# Minority storage time of an epitaxial Schottky diode: limits and scaling

## 1. Conventions and premises

An n-type layer lies between a metal contact and an n⁺ back. The coordinate $x$ starts at the inner edge of the depletion layer, and the neutral layer ends at $x=L$. Forward current density $J>0$ flows from the metal into the layer, along $+x$. Write $V_T=k_BT/q$, with $q>0$. The premises are:

- Electrons cross the barrier by thermionic emission: $J=J_s(e^{V/V_T}-1)$, with $J_s=A^*T^2e^{-\phi_B/V_T}$ and a fixed barrier $\phi_B$. Here $V$ is the voltage across the depletion layer.
- Both quasi-Fermi levels are flat across the depletion layer, and the hole level there equals the metal's Fermi level.
- Electrons carry $J$, Boltzmann statistics and the Einstein relation hold, and the layer is neutral: $n=N_D+p$.
- The back reflects holes and none recombine. Section 5 relaxes these two conditions.

The stored hole charge per area is $Q=q\int_0^L p\,dx$, and the storage time is $\tau=Q/J$.

**Predict.** By what factor does forward bias multiply the hole density at $x=0$?

The quasi-Fermi levels are split by $qV$ at $x=0$, so $pn=n_i^2e^{V/V_T}$. The emission law gives $e^{V/V_T}=1+J/J_s$. In low injection, $p\ll N_D$, this becomes

$$p(0)=\frac{n_i^2}{N_D}\left(1+\frac{J}{J_s}\right).$$

The factor is $1+J/J_s$. The barrier enters through $J_s$.

## 2. What dimensions settle

First leave out the electric field in the neutral layer. The charge then depends on $qp_n$, $L$, $J$ and $J_s$, where $p_n=n_i^2/N_D$. With charge, length and time as dimensions, these four quantities and $Q$ form two independent groups:

$$\frac{Q}{qp_nL}=f\!\left(\frac{J}{J_s}\right).$$

**Predict.** What is $f$?

Without field, hole current or recombination, the hole density is uniform. Hence $f(r)=1+r$, and

$$\tau=\tau_s\left(1+\frac{J_s}{J}\right),\qquad \boxed{\tau_s=\frac{q\,n_i^2L}{N_DJ_s}}.$$

For $J\gg J_s$ the time is $\tau_s$, with leading relative correction $J_s/J$. For $J\ll J_s$ the charge tends to its equilibrium value $qp_nL$, and $\tau\to qp_nL/J$. If the equilibrium charge is subtracted, the remaining charge per current is $\tau_s$ at every $J$ in this field-free model.

## 3. The current that drags holes to the back

The electron current needs a field, and that field acts on holes as well.

**Predict.** Does the field raise or lower the stored charge?

Zero hole current means $q\mu_p pE-qD_p\,dp/dx=0$, so $E=(V_T/p)\,dp/dx$. Put this into $J=q\mu_n nE+qD_n\,dn/dx$, with $n=N_D+p$:

$$J=qD_n\left(\frac{N_D}{p}+2\right)\frac{dp}{dx}.$$

The slope is positive: holes pile up at the back, and the charge rises. In low injection the 2 drops out. Define

$$J_d=\frac{qD_nN_D}{L},\qquad j=\frac{J}{J_d}.$$

Then $p=p(0)e^{jx/L}$, and integration gives

$$\frac{\tau}{\tau_s}=\left(1+\frac{J_s}{J}\right)\frac{e^j-1}{j}.$$

For small $j$ the last factor is $1+j/2+\dots$; for large $j$ it tends to $e^j/j$. The crossover is $j=1$. The boxed result therefore needs a window, $J_s\ll J\ll J_d$, besides low injection.

**Predict.** Where in the window is $\tau$ closest to $\tau_s$?

The leading deviation is $J_s/J+J/(2J_d)$. Setting its derivative to zero gives

$$J_*=\sqrt{2J_sJ_d},\qquad \left(\frac{\tau}{\tau_s}-1\right)_*\approx\sqrt{\frac{2J_s}{J_d}}.$$

## 4. When low injection ends

Let $u=p/N_D$, with $u_0$ at $x=0$ and $u_L$ at $x=L$. Keeping $n=N_D+p$ in the boundary condition gives

$$u_0(1+u_0)=v,\qquad v=\left(\frac{n_i}{N_D}\right)^2\left(1+\frac{J}{J_s}\right).$$

For small $v$, $u_0\approx v(1-v)$; for large $v$, $u_0\approx\sqrt v$. The contact-side crossover is $v=1$.

Integrating the transport equation of section 3 from 0 to $L$ gives

$$\ln\frac{u_L}{u_0}+2(u_L-u_0)=j.$$

For the charge, replace $dx$ by $(qD_n/J)(N_D/p+2)\,dp$:

$$\tau=\frac{L^2}{D_n}\,\frac{(u_L-u_0)(1+u_L+u_0)}{j^2}.$$

**Predict.** Does the exponential growth of section 3 continue once $u_L$ passes 1?

Set $\Lambda=\ln(u_L/u_0)$, so that $u_L-u_0=(j-\Lambda)/2$. Substitution gives

$$\tau=\frac{L^2}{4D_n}\left(1-\frac{\Lambda}{j}\right)\left(1-\frac{\Lambda-2-4u_0}{j}\right).$$

As $j$ grows, $u_0$ grows as $\sqrt j$ and $\Lambda$ logarithmically. The growth therefore ends in a plateau:

$$\tau\to\frac{L^2}{4D_n},\qquad\text{leading relative correction } -\frac{2(\Lambda-1-2u_0)}{j}.$$

Barrier and doping have left the limiting value. The limit belongs to the neutral-layer equations; the depletion layer sets a separate bound on $J$. With low injection at the contact side, the bands become flat when $V=\phi_B-V_T\ln(N_c/N_D)$. Inserted into the emission law, this gives

$$J+J_s=J_f=A^*T^2\frac{N_D}{N_c}.$$

The premises require $J+J_s<J_f$.

## 5. Recombination and a leaky back

Return to low injection with $J\gg J_s$ and $J\ll J_d$, and count the excess charge over equilibrium.

**Recombination.** With hole lifetime $\tau_p$, the excess density obeys $\delta p''=\delta p/L_p^2$, where $L_p=\sqrt{D_p\tau_p}$. A reflecting back gives $\delta p\propto\cosh[(L-x)/L_p]$, and

$$\frac{\tau}{\tau_s}=\frac{\tanh\ell}{\ell},\qquad \ell=\frac{L}{L_p}.$$

For a thin layer this is $1-\ell^2/3$. For a thick one it is $1/\ell$, so $L_p$ replaces $L$ in $\tau_s$. The crossover is $\ell=1$. Holes must be resupplied at the rate $Q/\tau_p$, so in the thin-layer limit the hole share of the current is $\tau_s/\tau_p$.

**Predict.** If the back absorbs every arriving hole, what fraction of the charge survives?

**Leaky back.** Let holes leave at $x=L$ with velocity $S$, without bulk recombination. The profile is a straight line, and flux balance reads $D_p[\delta p(0)-\delta p(L)]/L=S\,\delta p(L)$. With $s=SL/D_p$,

$$\frac{\tau}{\tau_s}=\frac{2+s}{2(1+s)}.$$

The small-$s$ form is $1-s/2$. The large-$s$ form is $\tfrac12(1+1/s)$: half the charge survives. The crossover is $s=1$.

## 6. Barrier, temperature, doping and thickness

Insert $n_i^2=N_cN_ve^{-E_g/k_BT}$ and the emission law into $\tau_s$:

$$\tau_s=\frac{qN_cN_vL}{N_DA^*T^2}\,e^{-(E_g-q\phi_B)/k_BT}.$$

The exponent contains the hole barrier $E_g-q\phi_B$. Raising $\phi_B$ by $V_T\ln 10$ multiplies $\tau_s$ by ten.

**Predict.** Does heating lengthen or shorten $\tau_s$?

Take $N_c,N_v\propto T^{3/2}$ and hold $E_g$, $\phi_B$ and $A^*$ fixed. Then

$$\frac{d\ln\tau_s}{d\ln T}=1+\frac{E_g-q\phi_B}{k_BT}.$$

For a positive hole barrier, heating lengthens it.

At fixed $J$, the remaining crossovers follow from $J_s=J$ and $J_d=J$:

- **Barrier:** $\phi_B=V_T\ln(A^*T^2/J)$. Let injection be low and $j\ll1$. Far below the crossover, $\tau\to qp_nL/J$ and the barrier drops out. Far above it, $\tau\to\tau_s$.
- **Doping:** $N_D=JL/(qD_n)$. Far above it, $\tau_s\propto1/N_D$ applies; below it, the pile-up adds to the charge.
- **Thickness:** $L=qD_nN_D/J$ for drift and $L=L_p$ for recombination. Far below both, $\tau_s\propto L$.

## 7. Numbers for NiSi on n-type silicon

The neutral layer has $L=$ 3 µm and $N_D=$ 3 × 10¹⁵ cm⁻³, at 400 K. The gap is $E_g=$ 1.12 eV, a compiled value for 300 K (Wing 2021), which the model holds fixed with temperature.

The other parameters are assumed: $\phi_B=$ 0.65 V for the NiSi contact, $A^*=$ 110 A cm⁻² K⁻², $N_c=$ 4 × 10¹⁹ cm⁻³, $N_v=$ 3 × 10¹⁹ cm⁻³, $\mu_n=$ 800 and $\mu_p=$ 300 cm² V⁻¹ s⁻¹, and $\tau_p=$ 1 µs. The results below are the model's.

They give $n_i=$ 3.05 × 10¹² cm⁻³, $J_s=$ 0.114 A/cm² and

$$\tau_s=1.31\ \text{ps}.$$

| Crossover | Condition | Value |
|---|---|---|
| Equilibrium charge | $J=J_s$ | 0.114 A/cm² |
| Drift pile-up | $J=J_d$ | 44.2 A/cm² |
| High injection at the back | $u_L=1$ | 343 A/cm² |
| Flat bands | $J+J_s=J_f$ | 1320 A/cm² |
| Recombination | $L=L_p$ | 32.2 µm |
| Leaky back | $S=D_p/L$ | 3.45 × 10⁴ cm/s |
| Barrier, at 10 A/cm² | $J_s=J$ | 0.496 V |
| Doping, at 10 A/cm² | $J_d=J$ | 6.79 × 10¹⁴ cm⁻³ |
| Thickness, at 10 A/cm² | $J_d=J$ | 13.3 µm |

The first four currents stand in rising order. At flat bands $v$ is 0.0120, so injection at the contact side stays low throughout the allowed range, and high injection begins at the back.

The best current is $J_*=$ 3.17 A/cm², where the leading deviation from $\tau_s$ is 7.18 percent. Recombination lowers the excess charge by 0.290 percent to leading order, and the hole share of the current is 1.31 × 10⁻⁶. The logarithmic temperature slope of $\tau_s$ is 14.6.

**Predict.** In the table below, at which current will the low-injection formula first overshoot the full one strongly?

| $J$ (A/cm²) | $j$ | $\tau/\tau_s$, low injection | $\tau/\tau_s$, full equations |
|---|---|---|---|
| 1 | 0.0226 | 1.13 | 1.13 |
| 10 | 0.226 | 1.13 | 1.13 |
| 100 | 2.26 | 3.81 | 3.78 |
| 300 | 6.79 | 131 | 58.5 |

It happens in the last row, where the back approaches $u_L=1$. The plateau $L^2/(4D_n)$ would be 816 ps, but flat bands limit $j$ to 29.9. With $\Lambda=$ 5.49 in the last row, the condition $j\gg\Lambda$ for the plateau is not met there.

At which currents is $\tau_s$ a good estimate of the storage time? The plot shows $\tau/\tau_s$ against $J$ from the low-injection formula and from the full equations, with $T=$ 400 K, $L=$ 3 µm, $N_D=$ 3 × 10¹⁵ cm⁻³ and $\phi_B=$ 0.65 V held fixed. Both curves come closest to $\tau_s$ between $J_s$ and $J_d$ and rise on either side; above $J_d$ they separate as the back approaches $u_L=1$, with the low-injection curve on top.

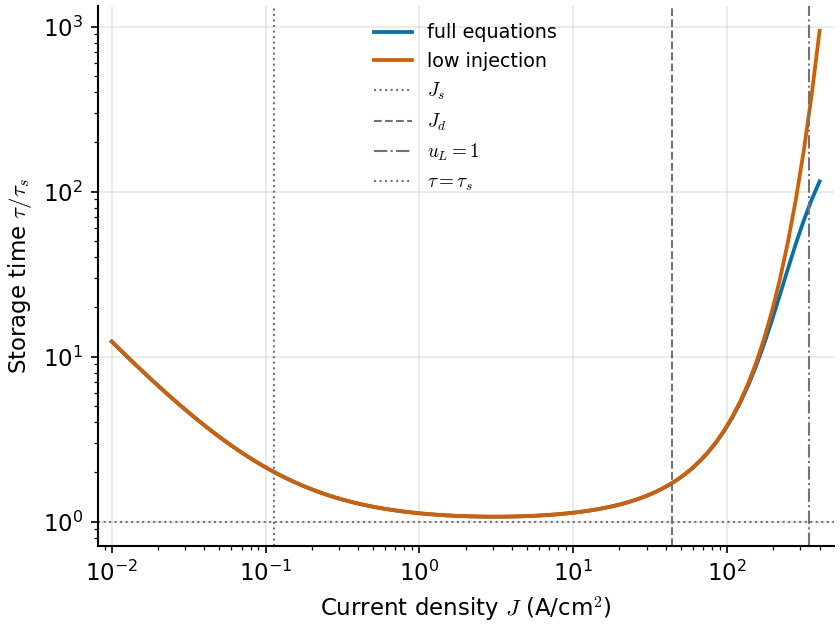

